## Appendix: The constant-energy assumption in stable-law multiple scattering

**Premises.** An ion of initial energy $E_0$ crosses a random target of atomic density $N$ and thickness $x$ in independent, azimuthally isotropic small-angle collisions. Path length is set equal to depth, and energy transfer in elastic collisions is set to zero. The assumption examined is that continuous electronic drag is also absent, so that $E=E_0$ throughout.

Let $a$ be the screening length and $e^2$ the squared elementary charge divided by $4\pi\varepsilon_0$. For a laboratory deflection $\phi$, define

$$\alpha=\kappa E\phi,\qquad \kappa=\frac{a}{2Z_1Z_2e^2},\qquad d\sigma=\pi a^2 f(\alpha)\frac{d\alpha}{\alpha^2},\qquad f=\lambda\alpha^{1-2m},$$

with $0<m<1$. The density $F$ per unit area of the $\alpha$ plane has the transform $\tilde F(z)=2\pi\int_0^\infty \alpha F(\alpha)J_0(z\alpha)\,d\alpha$.

**Where the assumption enters.** Poisson statistics give $\tilde F=\exp[-N\int ds\int d\sigma\,(1-J_0)]$, where $s$ is the path coordinate. At constant energy, one scale $\kappa E_0$ converts every deflection to $\alpha$, and the path integral gives the factor $\tau=\pi a^2Nx$. Integration by parts and Weber's integral then yield

$$\tilde F=e^{-\tau Bz^{2m}},\qquad B=\lambda\int_0^\infty\frac{1-J_0(u)}{u^{1+2m}}du=\frac{\lambda\,\Gamma(1-m)}{m\,2^{1+2m}\,\Gamma(1+m)}.$$

Since $\tilde F$ depends on $z$ through $(\tau B)^{1/(2m)}z$, the width in $\alpha$ scales as $\tau^{1/(2m)}$.

**First correction.** Now let a constant drag $S$ act along the velocity, so that $E(s)=E_0-Ss$. The drag leaves the direction unchanged, and the deflections $\phi$ still add. Keep $\alpha=\kappa E_0\phi$ as the variable for the total angle. A collision at depth $s$ then contributes with $z$ replaced by $zE_0/E(s)$. With $\delta=Sx/E_0<1$, the exponent becomes $-\tau BGz^{2m}$, where

$$G=\int_0^1(1-\delta u)^{-2m}du=1+m\delta+O(\delta^2).$$

The law remains stable with the same index, and its width is multiplied by

$$G^{1/(2m)}=1+\frac{\delta}{2}+O(\delta^2).$$

The first correction is independent of $m$, $\lambda$ and $a$. To this order it equals the effect of replacing $E_0$ by the mean energy $E_0-Sx/2$ in the conversion from $\alpha$ to $\phi$. Because $\delta\propto x$, the logarithmic slope of the width against thickness rises from $1/(2m)$ to $1/(2m)+\delta/2$.

The plot below shows the full width factor $G^{1/(2m)}$ against $\delta$ for $m=1/4$, $1/2$ and $3/4$, together with the first-order result $1+\delta/2$. At small $\delta$ all three curves merge with the first-order line. At larger $\delta$ they rise above it and separate, with the greatest broadening for the largest $m$.

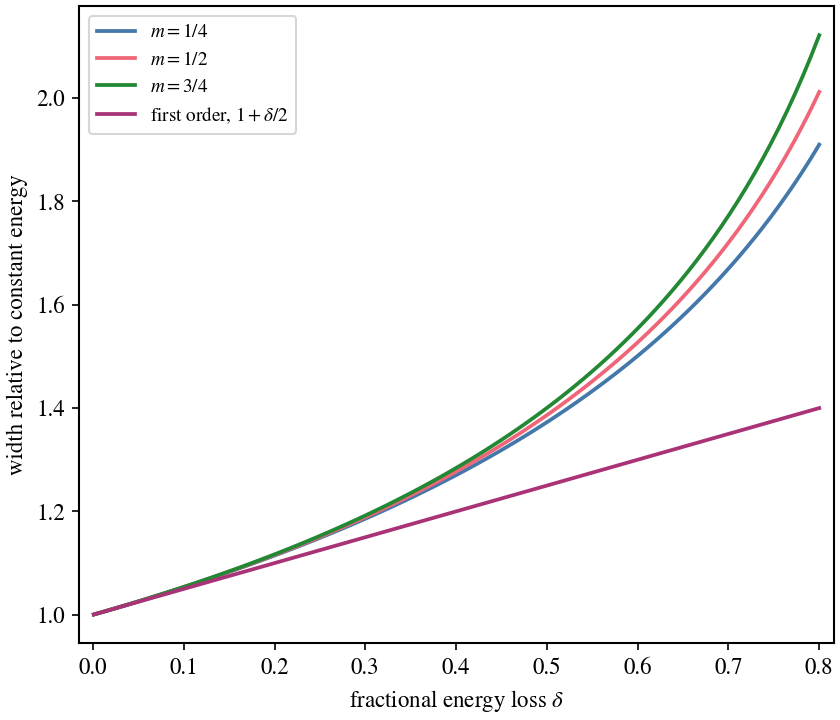

**Size for boron in a model silicon layer.** Take $E_0=$ 10 keV, $x=$ 2 nm, $Z_1=$ 5 and $Z_2=$ 14. The assumed parameters are $N=$ 5 × 10²² cm$^{-3}$, $a=$ 0.016 nm, $m=$ 0.5, $\lambda=$ 0.33 and $S=$ 60 eV/nm. For this $m$, $B=\lambda$, and inversion gives

$$F(\alpha)=\frac{w}{2\pi(\alpha^2+w^2)^{3/2}},\qquad w=\tau\lambda G,\qquad G=-\frac{\ln(1-\delta)}{\delta}.$$

The half-width at half-maximum is $\alpha_{1/2}=w\sqrt{2^{2/3}-1}$.

| Quantity | Model value |
|---|---|
| $\tau$ | 0.0804 |
| Half-width in $\phi$ without drag | 25.6 mrad |
| $\delta$ | 0.0120 |
| First correction to the width, $\delta/2$ | 0.600 % |
| Correction from the full $G$ | 0.605 % |
| First-order increase of the half-width | 0.154 mrad |

In this model, dropping the constant-energy assumption broadens the angular distribution by less than one per cent.